\paragraph{What is held fixed.}
A thick plating resist is developed in a stirred bath. Its exposed wafer border occupies $x<0$, and unexposed features occupy $x>0$. The model places both surfaces in the plane $z=0$, under a stagnant liquid layer of thickness $d$. Stirring holds the developer concentration at $c_{\mathrm b}$ on the plane $z=d$. The border is taken as unbounded towards negative $x$, nothing varies along the border line, and transport is steady diffusion with constant diffusivity $D$. The border consumes a uniform molar flux $J$; the features consume none.

\paragraph{Which sign the flux takes.}
Let $u=c_{\mathrm b}-c$ be the depletion. Developer moves down towards the border, so $D\,\partial c/\partial z=J$ there. In terms of $u$ the problem is
\begin{equation}
\nabla^2u=0,\qquad u(x,d)=0,\qquad
-D\left.\frac{\partial u}{\partial z}\right|_{z=0}=
\begin{cases}J,&x<0,\\0,&x>0,\end{cases}
\label{eq:problem}
\end{equation}
with $u$ bounded. Far inside the border the lateral variation vanishes and $u=J(d-z)/D$, which equals $Jd/D$ at the surface. Far inside the feature field $u=0$.

\paragraph{The smallest model with more than one decay length.}
Keep $x$ continuous, but represent the layer by two sheets, one at $z=0$ and one at $z=d/2$, below the fixed plane $z=d$. The lower sheet stands for a slab of thickness $d/4$, the upper one for a slab of thickness $d/2$. Neighbouring planes exchange developer by diffusion across a distance $d/2$. With $\xi=x/d$ and $u_j=(Jd/D)\,v_j$, conservation in each slab gives
\begin{equation}
\begin{aligned}
\tfrac14 v_0''&=2(v_0-v_1)-\theta(-\xi),\\
\tfrac12 v_1''&=4v_1-2v_0 ,
\end{aligned}
\label{eq:sheets}
\end{equation}
where primes denote $d/d\xi$ and $\theta$ is the unit step. The lower slab has half the thickness of the upper one because its node lies on the boundary.

\paragraph{Finding the two modes.}
For $\xi>0$ insert $(v_0,v_1)=(1,r)\,e^{-\sqrt{\lambda}\,\xi}$. The first line of \eqref{eq:sheets} gives $r=1-\lambda/8$, and the second then gives $(8-\lambda)^2=32$. Hence
\begin{equation}
\lambda_\pm=8\mp4\sqrt2,\qquad r_\pm=\pm\frac{1}{\sqrt2}.
\label{eq:modes}
\end{equation}
The upper sign belongs to the slower decay. For $\xi<0$ the constant solution is $(1,\tfrac12)$, the linear profile sampled at the two sheets. Its expansion in the modes is
\begin{equation}
\begin{pmatrix}1\\ \tfrac12\end{pmatrix}
=b_+\begin{pmatrix}1\\ r_+\end{pmatrix}
+b_-\begin{pmatrix}1\\ r_-\end{pmatrix},
\qquad b_\pm=\frac{2\pm\sqrt2}{4}=\frac{2}{\lambda_\pm}.
\end{equation}

\paragraph{Where the factor one half comes from.}
In each mode the amplitude is $a\,e^{-\sqrt\lambda\,\xi}$ on the right and $b-a'e^{\sqrt\lambda\,\xi}$ on the left; boundedness excludes the growing exponentials. Continuity of depletion at $\xi=0$ requires $a=b-a'$. Continuity of lateral flux requires $a=a'$. Therefore $a=b/2=1/\lambda$, and the surface depletion beside the border is
\begin{equation}
u_0(x)=\frac{Jd}{D}\left[
\frac{e^{-\sqrt{\lambda_+}\,x/d}}{\lambda_+}
+\frac{e^{-\sqrt{\lambda_-}\,x/d}}{\lambda_-}\right],
\qquad x\ge0 .
\label{eq:two}
\end{equation}
At the edge,
\begin{equation}
\frac1{\lambda_+}+\frac1{\lambda_-}=\frac{16}{64-32}=\frac12,
\qquad u_0(0)=\frac{Jd}{2D}.
\end{equation}

\paragraph{From two sheets to the continuous layer.}
The same matching solves \eqref{eq:problem}. The vertical modes must have zero slope at $z=0$ and vanish at $z=d$, so they are $\cos k_mz$ with $k_m=(2m+1)\pi/(2d)$ and $m=0,1,2,\ldots$ They form a complete orthogonal set by the Sturm--Liouville theorem. Laplace's equation makes each decay laterally as $e^{-k_mx}$. The linear profile has the coefficients
\begin{equation}
B_m=\frac{J}{D}\,\frac{\int_0^d(d-z)\cos k_mz\,dz}{\int_0^d\cos^2k_mz\,dz}
=\frac{J}{D}\,\frac{1/k_m^2}{d/2}=\frac{2J}{Dd\,k_m^2}.
\end{equation}
The upper integral follows by parts, with $\cos k_md=0$. Matching again leaves half of each coefficient on the right. At $z=0$,
\begin{equation}
u(x,0)=\frac{4Jd}{\pi^2D}\sum_{m=0}^{\infty}
\frac{e^{-(2m+1)\pi x/(2d)}}{(2m+1)^2},\qquad x\ge0 .
\label{eq:general}
\end{equation}
Since $\sum_{m\ge0}(2m+1)^{-2}=\pi^2/8$, the edge value is $Jd/(2D)$.

\paragraph{What the two results share.}
In both \eqref{eq:two} and \eqref{eq:general}, a mode with lateral decay rate $q$ has the surface weight $J/(Dd\,q^2)$. For the sheets $q=\sqrt{\lambda_\pm}/d$; for the continuous layer $q=k_m$. The edge values agree because each model has the same far depletion $Jd/D$ and assigns half of every mode to each side.

\paragraph{Putting in numbers.}
Take a bath concentration of 260 mol/m$^3$, an assumed layer thickness of 50 $\mu$m, an assumed diffusivity of 1000 $\mu$m$^2$/s and an assumed flux of 0.0004 mol/(m$^2$\,s). The far depletion is then 20 mol/m$^3$. The edge depletion is 10 mol/m$^3$, or 3.85\% of the bath concentration. The surface values beside the border, in mol/m$^3$, are:

\begin{center}
\begin{tabular}{cccc}
$x/d$ & $x$ ($\mu$m) & two sheets & continuous layer\\ \hline
$0$ & $0$ & 10 & 10\\
$1/2$ & 25 & 4.20 & 3.79\\
$1$ & 50 & 1.88 & 1.69\\
$2$ & 100 & 0.401 & 0.350
\end{tabular}
\end{center}

At the three nonzero distances the two-sheet depletion is the larger. The longest decay length is $d/\sqrt{\lambda_+}=$ 32.7 $\mu$m for the sheets and $2d/\pi=$ 31.8 $\mu$m for the continuous layer. Because the sheet mode decays more slowly, the ratio of the two depletions grows without bound as $x\to\infty$.

The two-sheet surface depletion is compared with that of the continuous layer as a function of $x/d$, with $d=$ 50 $\mu$m, $D=$ 1000 $\mu$m$^2$/s and $J=$ 0.0004 mol/(m$^2$\,s) held fixed. Both curves start at 10 mol/m$^3$, but the continuous-layer curve falls more steeply at the edge and then stays below the two-sheet curve.

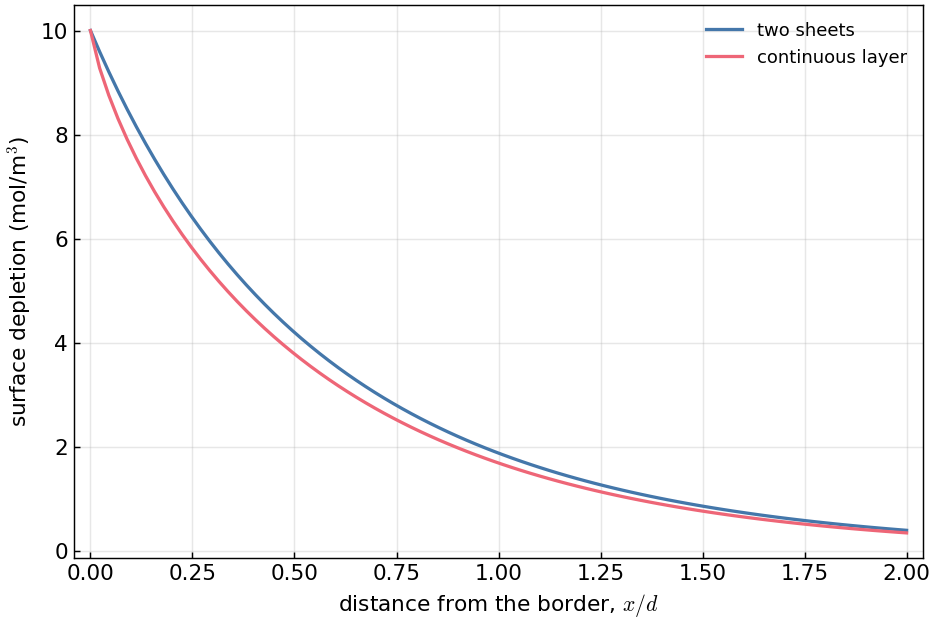

\paragraph{Does the assumed flux leave enough developer?}
The comparison principle for bounded solutions places $u$ between the solution with no consumption and the solution with consumption everywhere:
\begin{equation}
0\le u(x,z)\le \frac{J(d-z)}{D}\le\frac{Jd}{D}.
\end{equation}
The concentration therefore stays positive if $Jd/D<c_{\mathrm b}$, a condition that the numbers above satisfy.

\paragraph{Equal edge values, different edge slopes.}
For $x>0$, differentiate \eqref{eq:general} term by term and use $\sum_{m\ge0}s^{2m+1}/(2m+1)=\operatorname{artanh}s$ for $0<s<1$:
\begin{equation}
\frac{\partial u}{\partial x}(x,0)
=-\frac{J}{\pi D}\ln\coth\frac{\pi x}{4d}.
\end{equation}
This diverges logarithmically as $x\to0^+$, although $u$ itself remains finite. The two-sheet slope is finite:
\begin{equation}
u_0'(0)=-\frac JD\left(\frac1{\sqrt{\lambda_+}}+\frac1{\sqrt{\lambda_-}}\right)
=-\frac JD\cos\frac{\pi}{8}.
\end{equation}
Thus two sheets reproduce the edge depletion $Jd/(2D)$ and the inverse-square rule for the weights, while the logarithmic edge slope requires the infinite set of modes.